Depth variance of directional etch cycles when the chamber remembers

What I want is the spread in total depth after N cycles of directional atomic layer etching, when a cycle that etches too much tends to be followed by another that does the same. My model system is a dielectric film etched in cycles of surface modification and argon-ion removal. Deposits on the chamber wall carry over from one cycle to the next.

1. Premises and notation

Let g_n be the depth removed in cycle n, with n = 1, ..., N. I write g_n = g + x_n, where g is the mean etch per cycle and x_n the fluctuation. Means, written E[...], are taken over many repeated runs of the same recipe, not over the cycles of one run. I assume:

(a) E[x_n] = 0 and E[x_n²] = V for every n, with V finite and positive.
(b) E[x_m x_n] = V r^|m−n|, with −1 < r < 1. At lag zero the correlation is 1, also when r = 0.

No Gaussian distribution is needed. The total depth is D = g_1 + ... + g_N, so its mean is Ng and its deviation from the mean is X = x_1 + ... + x_N.

2. A chamber memory that gives r^k

I can build premise (b) from a simple wall model. Let the wall inventory deviate from its mean, let a fraction r of this deviation survive each cycle (0 ≤ r < 1), and let the etch fluctuation be proportional to the deviation. Then

x_(n+1) = r x_n + ξ_n,

where ξ_n is the fresh disturbance. I take ξ_n to have zero mean and variance (1 − r²)V, and to be uncorrelated with x_1, ..., x_n. The run starts with E[x_1] = 0 and E[x_1²] = V.

The mean stays zero. The cross term vanishes in the variance, so

E[x_(n+1)²] = r²V + (1 − r²)V = V,

and the variance stays at V. For a lag k ≥ 1 I multiply the recurrence for x_(n+k) by x_n and average. The disturbance drops out:

E[x_(n+k) x_n] = r E[x_(n+k−1) x_n].

Applying this k times gives r^k V, which is premise (b). The derivation below uses (a) and (b) alone, so it also covers negative r.

3. From the double sum to a single sum

Squaring X and averaging gives

Var D = E[X²] = Σ_m Σ_n E[x_m x_n] = V Σ_m Σ_n r^|m−n|.

The N terms with m = n contribute N. For each lag k from 1 to N − 1 there are N − k pairs of cycles k apart, and each pair occurs twice, as (m, n) and as (n, m). Hence

Var D = V F, with F = N + 2·S and S = Σ_(k=1)^(N−1) (N − k) r^k.

For N = 1 the sum S is empty and equals zero.

4. Summing S

I subtract rS from S and compare powers of r. In S the coefficient of r^k is N − k, which is zero at k = N. In rS it is N − k + 1 for k = 2, ..., N. The difference is therefore −1 for each of these powers, while the first power keeps N − 1:

(1 − r)S = (N − 1)r − Σ_(k=2)^N r^k = Nr − Σ_(k=1)^N r^k.

The last sum is geometric and equals r(1 − r^N)/(1 − r). Dividing by 1 − r, which is not zero, I get

S = Nr/(1 − r) − r(1 − r^N)/(1 − r)².

Now I put this into F = N + 2·S and combine N + 2Nr/(1 − r) = N(1 + r)/(1 − r):

Var D = V { N(1 + r)/(1 − r) − 2r(1 − r^N)/(1 − r)² }.

This is the result. Two small cases check it by hand. For N = 1 the bracket is (1 + r − 2r)/(1 − r) = 1. For N = 2 it is 2(1 + r)/(1 − r) − 2r(1 + r)/(1 − r) = 2(1 + r), which agrees with Var(x_1 + x_2) = V + V + 2rV.

5. When the answer differs from NV

The sum can also be written as

S = r Σ_(m=1)^(N−1) (1 + r + ... + r^(m−1)),

because r^k appears once for each m from k to N − 1, that is N − k times. Each inner sum equals (1 − r^m)/(1 − r), which is positive for −1 < r < 1. So for N ≥ 2 the sign of S is the sign of r. Positive memory makes the variance larger than NV, negative correlation makes it smaller, and r = 0 gives NV.

6. The short run

Now let 0 < r < 1 and write ε = 1 − r. A short run means Nε ≪ 1. Both terms of the result then have small denominators and nearly cancel, so I go back to the sum over lags.

For k ≥ 1 the function (1 − ε)^k has a second derivative in ε that is not negative and a third derivative that is not positive on 0 ≤ ε ≤ 1. Taylor's theorem about ε = 0 therefore gives

1 − kε ≤ r^k ≤ 1 − kε + k(k − 1)ε²/2.

I multiply by 2(N − k), sum over k and add N. The sums needed are

Σ_(k=1)^(N−1) (N − k) = N(N − 1)/2,
Σ_(k=1)^(N−1) (N − k)k = N(N² − 1)/6,
Σ_(k=1)^(N−1) (N − k)k(k − 1) = (N + 1)N(N − 1)(N − 2)/12.

The first gives N + N(N − 1) = N². With the other two I have

N² − εN(N² − 1)/3 ≤ F ≤ N² − εN(N² − 1)/3 + ε²(N + 1)N(N − 1)(N − 2)/12.

Since r^k ≤ 1, also F ≤ N². The lower bound then yields

0 ≤ 1 − F/N² ≤ ε(N² − 1)/(3N) < Nε/3.

So for Nε ≪ 1 the variance approaches N²V, and the standard deviation of depth approaches N√V. The cycles of one run share nearly the same error, and their errors add linearly.

7. What one short run shows of V

This shared error has a consequence for estimating V. Let x̄ = X/N, and let s² be the sample variance of the N etch depths within one run, with divisor N − 1 and N ≥ 2. Subtracting the run average removes g as well, so

(N − 1)s² = Σ_n (x_n − x̄)² = Σ_n x_n² − N x̄².

Averaging over runs, with E[x̄²] = VF/N², gives

E[s²] = V (N − F/N)/(N − 1).

The lower bound on F turns this into E[s²] ≤ Vε(N + 1)/3. In a short run the cycle-to-cycle scatter hides most of V, because the common offset is subtracted with the run average. The V in the depth formula must therefore come from the spread between repeated runs, or from s² corrected by this factor.

8. Numerical illustration

I take a run of N = 10 cycles on the model dielectric. The assumed parameters are a mean etch per cycle g = 0.5 nm, a standard deviation √V = 0.02 nm and a memory r = 0.995. Then 1/(1 − r) = 200 cycles and Nε = 0.0500, so the run is short.

The first term of the bracket is 3990.00 and the second, which is subtracted, is 3891.63. Their difference is

F = 98.3664.

The bounds of section 6 are 98.3500 and 98.3665, and F lies between them. The first term alone would be far off here, so both terms have to be kept.

The mean depth is Ng = 5 nm. Its standard deviation is

√(VF) = 0.198 nm,

or 3.97 % of the mean depth. Independent cycles with the same V would give √(NV) = 0.0632 nm. Memory thus raises the standard deviation by a factor of 3.14.

The depth deviation first follows the short-run line N√V, then bends over and approaches the curve given by the first term of F alone, which grows as √N. The plot shows this standard deviation against the number of cycles N, with r = 0.995 and √V = 0.02 nm held fixed. The curve for independent cycles starts from the same value at N = 1 and lies below the full result for every longer run.

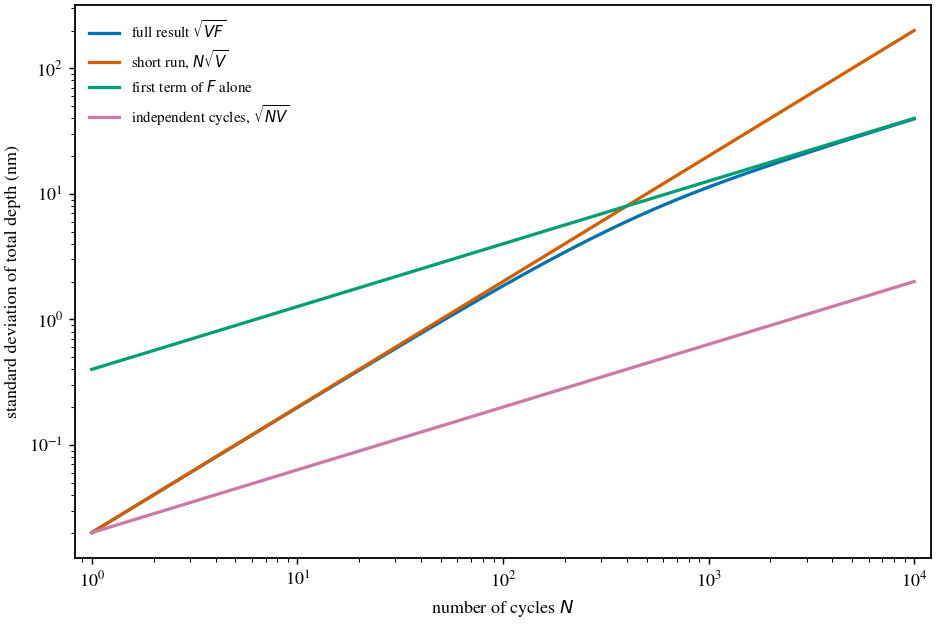

The scatter inside a single run looks much smaller: √(E[s²]) = 0.00269 nm, against √V = 0.02 nm. If I took this scatter for √V and treated the cycles as independent, I would predict a depth deviation of 0.00852 nm, too small by a factor of 23.3. For this model run, the depth error is mainly an offset common to all its cycles.